\paragraph{On ``clock'': what is being counted.}
Take a model cell of an Sb-rich fast-growth alloy. Its crystalline rim is present from the start, and the cell fails when the crystal front has advanced a distance $d$. The front speed $u$ depends on the momentary temperature alone, so the life at constant temperature is $t(T)=d/u(T)$. On a ramp that starts at 0~K and rises at the constant rate $b$, the advances add up to $d$ at the failure temperature $T_f$:
\begin{equation}
\int_0^{T_f}\frac{dT'}{t(T')}=b .
\label{clock}
\end{equation}

\paragraph{On ``activation energy'': there are two.}
Let $u$ be continuous at a fixed glass transition temperature $T_g$, the same for ramp and storage, with
\begin{equation}
\frac{d\ln u}{d(1/T)}=
\left\{\begin{array}{ll}
-E_l/k, & T>T_g,\\
-E_g/k, & T<T_g .
\end{array}\right.
\label{slopes}
\end{equation}
The cell fails at $T_f=$ 420~K under $b=$ 20~K/min, and its life is wanted at $T_s=$ 358~K. The assumed parameters are $T_g=$ 400~K, $E_l=$ 3~eV and $E_g=$ 2~eV. The lives below are therefore the model's.

\paragraph{On the prefactor: where $kT^2/E$ comes from.}
Define
\begin{equation}
L(E,T)=\int_0^{T}\exp\left[-\frac{E}{k}\left(\frac1{T'}-\frac1T\right)\right]dT' .
\end{equation}
With $x=E/kT$ and $v=x(T/T'-1)$ this becomes
\begin{equation}
L(E,T)=\frac{kT^2}{E}\int_0^\infty\frac{e^{-v}}{(1+v/x)^2}\,dv .
\end{equation}
For $v\ge0$ the factor $(1+v/x)^{-2}$ lies between $1-2v/x$ and 1. Since $\int_0^\infty v e^{-v}dv=1$, the last integral lies between $1-2/x$ and 1. Hence $L=kT^2/E$ to leading order in $kT/E$.

\paragraph{WRONG ATTEMPT: one energy for the whole range.}
The cell failed above $T_g$, so $E_l$ is inserted everywhere:
\begin{equation}
t(T)=t(T_f)\exp\left[\frac{E_l}{k}\left(\frac1T-\frac1{T_f}\right)\right],
\qquad 0<T\le T_f \quad\mbox{(wrong)}.
\label{faulty}
\end{equation}
Equation~(\ref{clock}) then gives $t(T_f)=L(E_l,T_f)/b$, and to leading order
\begin{equation}
t_{\rm wrong}(T_s)=\frac{kT_f^2}{bE_l}\exp\left[\frac{E_l}{k}\left(\frac1{T_s}-\frac1{T_f}\right)\right].
\label{wrong}
\end{equation}
The wrong answer is 302 days.

\paragraph{The symptom.}
Compare storage at $T_s$ with storage at $T_g$. Because $t=d/u$, the ratio of lives must equal $u(T_g)/u(T_s)$. By (\ref{slopes}) this is $\exp[(E_g/k)(1/T_s-1/T_g)]=$ 904. Equation~(\ref{wrong}) gives 2.72 × 10⁴ instead. It contradicts the front speed from which it was meant to follow.

\paragraph{The faulty line.}
It is (\ref{faulty}), through its range. Integrating (\ref{slopes}) down from $T_f$ gives that expression for $T_g\le T\le T_f$. Below $T_g$ the integration must continue with $E_g$.

\paragraph{The mended derivation.}
Write $A=(E_l/k)(1/T_g-1/T_f)$. Continuity at $T_g$ gives
\begin{equation}
t(T)=t(T_f)\,e^{A}\exp\left[\frac{E_g}{k}\left(\frac1T-\frac1{T_g}\right)\right],
\qquad T\le T_g .
\label{glass}
\end{equation}
The ramp crosses $T_g$ too, so (\ref{clock}) splits there. The part above $T_g$ is $L(E_l,T_f)$ less its tail below $T_g$:
\begin{equation}
b\,t(T_f)=L(E_l,T_f)-e^{-A}L(E_l,T_g)+e^{-A}L(E_g,T_g).
\end{equation}
Replacing each $L$ by its leading form yields
\begin{equation}
t(T_f)=\frac{kT_f^2}{bE_l}(1+\delta),\qquad
\delta=e^{-A}\,\frac{T_g^2}{T_f^2}\left(\frac{E_l}{E_g}-1\right).
\label{tf}
\end{equation}
The life in the glass, for $T_s\le T_g\le T_f$, is therefore
\begin{equation}
t(T_s)=\frac{kT_f^2}{bE_l}(1+\delta)
\exp\left[\frac{E_l}{k}\left(\frac1{T_g}-\frac1{T_f}\right)
+\frac{E_g}{k}\left(\frac1{T_s}-\frac1{T_g}\right)\right].
\label{right}
\end{equation}
For $E_g=E_l$ the correction $\delta$ vanishes, the exponents merge and (\ref{wrong}) returns.

\paragraph{On $\delta$: why it is kept.}
For a given front speed at $T_f$, $\delta$ is to leading order the front's extra advance below $T_g$ during the ramp, over what $E_l$ would give there, as a fraction of the whole advance calculated with $E_l$ alone. Here $\delta$ is 0.72 per cent. As $T_f$ approaches $T_g$ from above, $A$ tends to 0 and $\delta$ to $E_l/E_g-1$, which is 50 per cent for the assumed energies.

\paragraph{The size of the error.}
Dividing (\ref{wrong}) by (\ref{right}) gives
\begin{equation}
\frac{t_{\rm wrong}(T_s)}{t(T_s)}=\frac{1}{1+\delta}
\exp\left[\frac{E_l-E_g}{k}\left(\frac1{T_s}-\frac1{T_g}\right)\right].
\end{equation}
The mended life is 10.1 days, and the wrong attempt overstates it by a factor of 29.9. Numerical integration of (\ref{clock}) with both energies, for a ramp started at 300~K, gives 9.87 days. The exponential factor in the error grows as $T_s$ is lowered, since $E_l>E_g$: the colder the storage, the larger the overstatement.

The two curves all but meet at $T_g$ and draw apart as the storage temperature falls. They show the lives (\ref{wrong}) and (\ref{right}) against $T_s$, with $T_f=$ 420~K, $b=$ 20~K/min, $T_g=$ 400~K, $E_l=$ 3~eV and $E_g=$ 2~eV held fixed. The vertical line marks the storage temperature used above, 358~K.

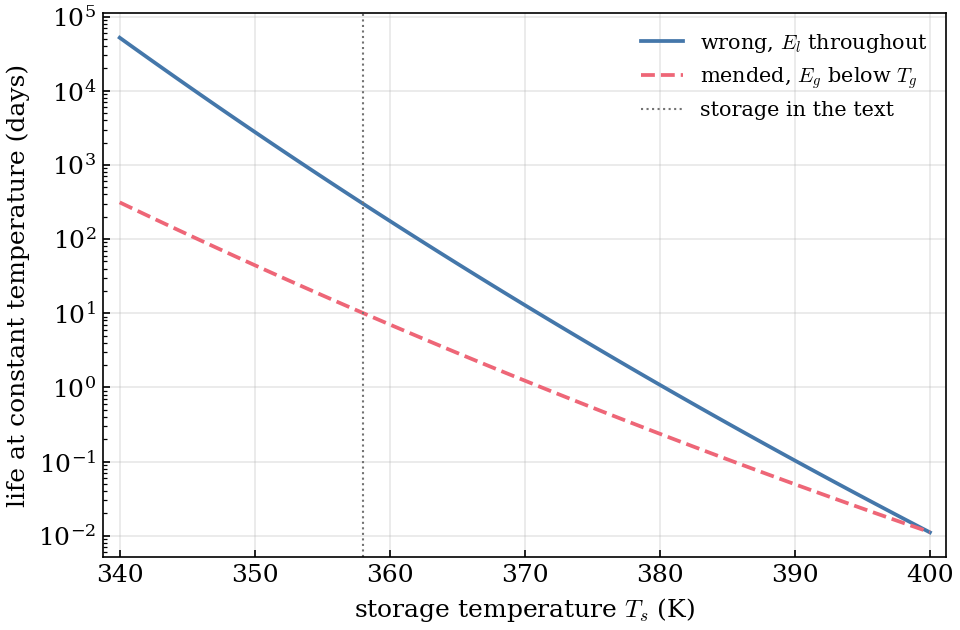

